How magneto-optical lines respond: the Foldy–Wouthuysen Hamiltonian in a static magnetic field

1. The transformation in closed form

Consider the Hamiltonian

H = βΔ + O + ℰ,   (1)

where Δ > 0 is a constant and β is Hermitian with β² = 1. The odd operator O anticommutes with β, and the even operator ℰ commutes with it. Let both be Hermitian and independent of time, and let [O, ℰ] = 0. Then O² commutes with β, O and ℰ, and so does the positive root ε = √(Δ² + O²). Define

U = (ε + Δ + βO)/√(2ε(ε + Δ)).

Since (βO)† = −βO and (βO)² = −O², the numerator times its adjoint is (ε + Δ)² + O² = 2ε(ε + Δ), so U is unitary. With βOβ = −O one finds

(ε + Δ + βO)(βΔ + O) = βε(ε + Δ) + εO = βε(ε + Δ + βO).

The operator ℰ commutes with U, and a static U adds no time derivative to the transformed Hamiltonian. The Foldy–Wouthuysen (FW) Hamiltonian is therefore

H_FW = UHU† = β√(Δ² + O²) + ℰ.   (2)

It contains no odd part, and no expansion in 1/Δ was made.

2. A Dirac band in a magnetic field

Take independent electrons of charge −e, with e > 0, in a model narrow-gap semiconductor whose bands obey (1). The gap is 2Δ, and the band velocities are v along x and y and v_z along z. In SI units, with B = ∇ × A and π = p + eA,

O = α·Π,   Π = (vπ_x, vπ_y, v_z π_z).

We use the standard Dirac matrices, with β = diag(1, 1, −1, −1), Σ = diag(σ, σ), α_x² = 1 and α_xα_y = −α_yα_x = iΣ_z, together with the cyclic counterparts. The components of Π obey

[Π_x, Π_y] = −ieħG_z and cyclically,   G = (vv_z B_x, vv_z B_y, v²B_z).

Squaring O gives O² = Π² + eħΣ·G. For ℰ = 0 and any static field, uniform or not, (2) becomes

H_FW = β√(Δ² + Π² + eħΣ·G).   (3)

For v = v_z = c, Δ = mc² and a charge q in place of −e, this is the result for a Dirac particle without anomalous moment, H_FW = β√(m²c⁴ + c²π² − qħc²Σ·B).

Let the field be uniform and along +z, with magnitude B. Put

b = 2eħv²B,   Π_± = Π_x ± iΠ_y,   a = Π_−/√b.

Then [a, a†] = 1 and Π_x² + Π_y² = b(a†a + 1/2). If n = 0, 1, 2, … and s = ±1 are the eigenvalues of a†a and Σ_z in the FW representation, the energies satisfy

E² = Δ² + v_z²p_z² + eħv²B(2n + 1 + s).   (4)

The conduction band has β = +1 and E > 0, the valence band β = −1 and E < 0. The last term of (4) equals νb, where ν = n + (1 + s)/2. The level ν = 0 has s = −1, while each level with ν ≥ 1 occurs with both spins. At p_z = 0 the energies are ±E_ν, with

E_ν = √(Δ² + νb).

3. The lines and their sensitivities

The index ν is the eigenvalue of N = a†a + (1 + Σ_z)/2. Because O² = v_z²p_z² + bN, this operator commutes with O as well as with β, and U leaves it unchanged. In the dipole approximation, light polarised in the xy plane conserves p_z and couples through α_± = α_x ± iα_y. From [N, α_±] = ±α_± it follows that the absorption of one photon changes ν by ±1.

Let the valence band be full and the conduction band empty. The interband transitions ν → ν + 1 and ν + 1 → ν have the same energy, which is lowest at p_z = 0. We call the transition energy at p_z = 0 the line

L_ν = E_ν + E_(ν+1).   (5)

Differentiation gives b ∂E_ν/∂b = (E_ν² − Δ²)/(2E_ν) and Δ ∂E_ν/∂Δ = Δ²/E_ν. Adding the contributions of the two levels, we obtain

∂ ln L_ν/∂ ln b = (1 − r_ν)/2,   ∂ ln L_ν/∂ ln Δ = r_ν,   r_ν = Δ²/(E_ν E_(ν+1)).   (6)

The number r_ν lies between 0 and 1, falls with ν and grows with Δ²/b. Holding it at its initial value gives two estimates for a change by a factor λ:

b → λb: L_ν → λ^((1 − r_ν)/2) L_ν;   Δ → λΔ: L_ν → λ^(r_ν) L_ν.   (7)

Each slope in (6) increases with its own variable. Thus ln L_ν is convex in ln b and in ln Δ and lies above its tangents, so the estimates (7) are lower bounds on the new line energy.

For the model we assume Δ = 10 meV, v = 5 × 10⁵ m/s and v_z = 10⁵ m/s. All numbers below belong to this model. In a reference field B = 1 T, √b = 18.1 meV and E_1 = 20.7 meV. We follow a low line and a higher one:

L_0 = 30.7 meV, with r_0 = 0.483;
L_4 = 79.4 meV, with r_4 = 0.0636.

Question. Starting each time from this reference state, in which direction and by how much do the lines move if (a) the field is doubled, (b) the gap is widened, (c) the field is tilted, (d) a spin coupling of opposite sign in the two bands is added, or (e) a spin coupling of equal sign is added? What happens to L_0 if (f) the field is given a spatial ripple?

4. Predictions and calculations

(a) The field is doubled.

Reasoning. The field enters the root in (3) through O², whose eigenvalues at p_z = 0 are proportional to B, while Δ² stays fixed. Every line therefore rises, but by less than the factor √2 that it would gain if Δ were absent. Higher lines have smaller r_ν and come closer to that factor. By (7), L_0 rises by at least 6.03 meV and L_4 by at least 30.4 meV.

Calculation. Replacing b by 2b in (5) raises L_0 by 6.82 meV and L_4 by 31.1 meV. The factors are 1.22 and 1.39, both below √2 and in the predicted order. Since b is proportional to v²B, multiplying v by √2 at fixed field has the same effect on the lines.

The exact lines (5) are compared with the estimates (7) in the figure, for a field λB with B = 1 T and with Δ = 10 meV and v = 5 × 10⁵ m/s held fixed. On logarithmic axes the estimates are the tangents at λ = 1, and the exact lines lie above them whether the field is raised or lowered. The line L_4 is the steeper of the two, while L_0 flattens towards the gap 2Δ as the field falls.

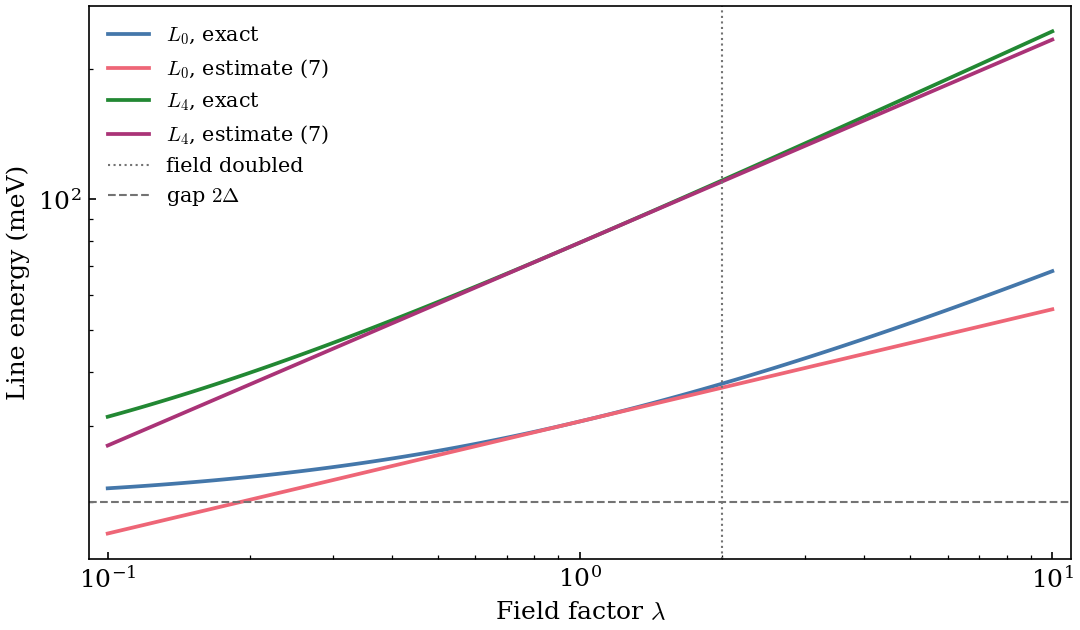

(b) The gap is multiplied by 1.2.

Reasoning. A level responds with the slope ∂E_ν/∂Δ = Δ/E_ν, which is 1 for ν = 0 and decreases with ν. All lines rise, and now the low lines move most. The spacing E_1 − E_0 must shrink, because its lower level rises faster than its upper level. By (7), L_0 rises by at least 2.83 meV and L_4 by at least 0.926 meV.

Calculation. With Δ = 12 meV, (5) gives rises of 3.04 meV for L_0 and 1.10 meV for L_4. The spacing E_1 − E_0 falls from 10.7 meV to 9.75 meV. A wider gap and a stronger field both raise the lines, but they are distinguished by which end of the series moves more.

(c) The field is tilted by θ = 60° from z towards x.

Reasoning. The spectrum depends on the field through G. Tilting transfers field from a component weighted by v² to one weighted by vv_z. Since v_z < v in the model, |G| decreases and the lines fall.

To find the size, rotate Π and α together so that G lies along the third axis. This leaves O and the algebra of the matrices unchanged. The component of Π along G commutes with the other two and takes the place of v_z p_z. Light polarised along y is perpendicular to G and obeys the same selection rule as before. Hence (5) holds with b replaced by 2eħ|G| = fb, where

f = √(cos²θ + (v_z/v)² sin²θ) = 0.529.

The lower bounds (7) now limit the drop: L_0 falls by at most 4.66 meV and L_4 by at most 20.5 meV.

Calculation. Equation (5) gives drops of 4.16 meV and 20.0 meV. Because the tilt acts through the single factor f, raising the field to 1.89 T at this angle restores all lines at once. For v_z = v one has f = 1, and the tilt has no effect.

(d) A term δβΣ_z is added.

Here δ = gμ_B B/2, with the Bohr magneton μ_B and an assumed g = 10, so that δ = 0.289 meV. The term is a spin coupling beyond the one contained in O², with opposite signs for the two bands.

Reasoning. At p_z = 0 the operator O is built from α_x and α_y. Each of them anticommutes with both β and Σ_z, and so commutes with τ = βΣ_z, whose eigenvalues are ±1. The added term thus qualifies as the operator ℰ of (2), and

H_FW = βε + δτ   at p_z = 0.

Each level moves by δτ. The light also couples through α_x and α_y and therefore conserves τ. The initial and final levels of a transition move together, and the predicted shift of every line is zero.

Calculation. The levels with ν = 0 have s = −1 and hence τ = −β. The conduction level falls to Δ − δ and the valence level rises to −Δ + δ, so their separation drops from 20 meV to 19.4 meV. The transition 0 → 1 has τ = +1 and the energy

(E_1 + δ) − (−Δ + δ) = L_0.

The transition 1 → 0 has τ = −1 and the energy (Δ − δ) − (−E_1 − δ) = L_0. The line stays at 30.7 meV although all four levels have moved.

(e) A term δΣ_z is added, with the same δ.

Reasoning. The matrix Σ_z anticommutes with α_x and α_y, so this term fails the condition [O, ℰ] = 0. It can, however, be written as βδτ. At p_z = 0 both β and O commute with τ, and within each eigenspace of τ the term simply replaces Δ by Δ + δτ. This is positive, since δ < Δ, and (2) applies to each eigenspace with its own gap.

Each line therefore splits into two, one component rising and the other falling. By (6), the splitting to first order in δ is

2δ ∂L_ν/∂Δ = 2δ r_ν L_ν/Δ.

As in (b), the low lines respond most. The predicted splittings are 0.858 meV for L_0 and 0.292 meV for L_4.

Calculation. The splitting follows from (5) as

L_ν(Δ + δ) − L_ν(Δ − δ),

which is 0.858 meV for L_0 and 0.292 meV for L_4. This difference is odd in δ, so the first-order prediction has no second-order correction. If the terms of (d) and (e) are both present, τ is still conserved at p_z = 0. The splitting then measures the part of the spin coupling that is equal in the two bands and is independent of the opposite part.

(f) The field acquires a ripple.

Return to ℰ = 0 and let the field along z be B(1 + η cos kx), with η = 0.1 and period 2π/k = 200 nm. The symbols B and b keep their reference values.

Reasoning. Equation (3) still holds. Since O² is the square of a Hermitian operator, it has no negative eigenvalue, and no level can enter the gap, whatever the shape of the field. If each state responded to the field at its centre, (6) would spread L_0 into a band of full width

2η × (1 − r_0)L_0/2 = ηb/E_1 = 1.59 meV

to first order in η. A state extends over the magnetic length ℓ = √(ħ/(eB)) = 25.7 nm and averages the ripple, so we predict a smaller width.

Calculation. Choose A_x = A_z = 0 and A_y = B[x + (η/k) sin kx]. The momentum p_y is conserved, also in an optical transition, and defines the centre X = −p_y/(eB). At p_z = 0,

O² = Π_+Π_−   for s = −1,
O² = Π_+Π_− + b(1 + η cos kx)   for s = +1.

The equation Π_−ψ = 0 has the solution

ψ(x) ∝ exp[−(x − X)²/(2ℓ²) + η cos(kx)/(k²ℓ²)],

which is normalisable for every X and η. The levels with ν = 0 therefore stay at ±Δ to all orders in the ripple.

For ν = 1, use the state with n = 0 and s = +1. Its partner with s = −1 moves with it, because the two forms of O² are Π_+Π_− and Π_−Π_+, which share their nonzero eigenvalues. The first-order change of Π_+Π_− has zero expectation value, since the unperturbed Π_− annihilates the state. What remains is the average of bη cos kx over the probability density, which is proportional to exp[−(x − X)²/ℓ²]. The eigenvalue of O² changes by bη exp(−k²ℓ²/4) cos kX. Taking the root in (3) gives, to first order in η,

L_0(X) = L_0 + (ηb/(2E_1)) exp(−k²ℓ²/4) cos kX.   (8)

The line rises for states centred on a maximum of the field and falls for those centred on a minimum. With kℓ = 0.806, the averaging factor is 0.850, and the full width is 1.35 meV, below the local estimate as predicted. A numerical diagonalisation of O² at kX = 0 and kX = π, without expansion in η, gives line energies that differ by 1.35 meV. The whole width comes from the level ν = 1, since the level ν = 0 does not move.